# Paying for the order of numbers in memory

Coupled-cluster calculations (CCSD) repeatedly multiply a huge table of electron-repulsion integrals by a small table of amplitudes $t$, adding the result to a residual $R$. With $o=5$ occupied and $v=100$ virtual orbitals, there are $v^4=10^8$ integrals, but only $o^2v^2=250\,000$ amplitudes. The integrals are stored in the wrong order for one large matrix product, so they must be either reordered or multiplied in pieces. The times below are model estimates for a processor that moves 10 GB/s and computes at 100 Gflop/s.

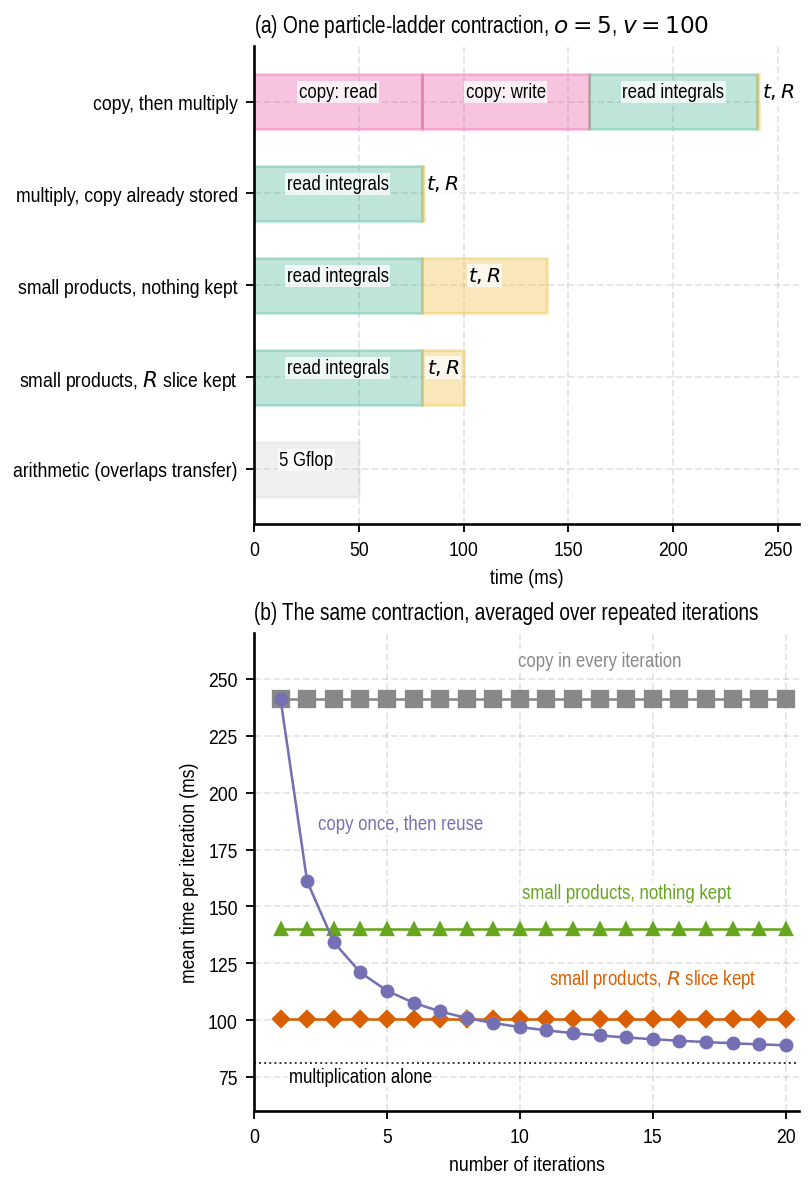

## One pass: count the traffic

At 8 bytes each, the integrals fill 0.8 GB. Reading them once gives the length of every green block in (a). Reordering reads and writes them all, hence two pink blocks of that same length.

The grey bar is the arithmetic. The model lets it run during the transfers, and it is shorter than every transfer bar, so memory traffic alone sets the time.

Small products avoid the pink blocks. Each takes a $v\times v$ piece of the integrals, 10 000 numbers, together with a slice of $t$ holding $o^2v=2500$. The matching slice of $R$ is read and written, another 5000. That makes 7500 extra numbers per 10 000 integrals, so the yellow block is three quarters as long as the green one. Keeping the $R$ slice in cache leaves mainly $t$ to reload, and the yellow block shrinks to about a third of its length.

## Many passes: share the copy

CCSD is iterative, and the integrals never change. A stored copy therefore spreads its 160 ms over $n$ iterations: in (b), the purple circles lie $160/n$ ms above the dotted line.

This predicts the crossings. Read the gap between the orange diamonds and the dotted line, then divide 160 ms by it. The result is the number of iterations beyond which the stored copy beats even the better small-product scheme. Check it against the place where the purple circles pass below the orange diamonds.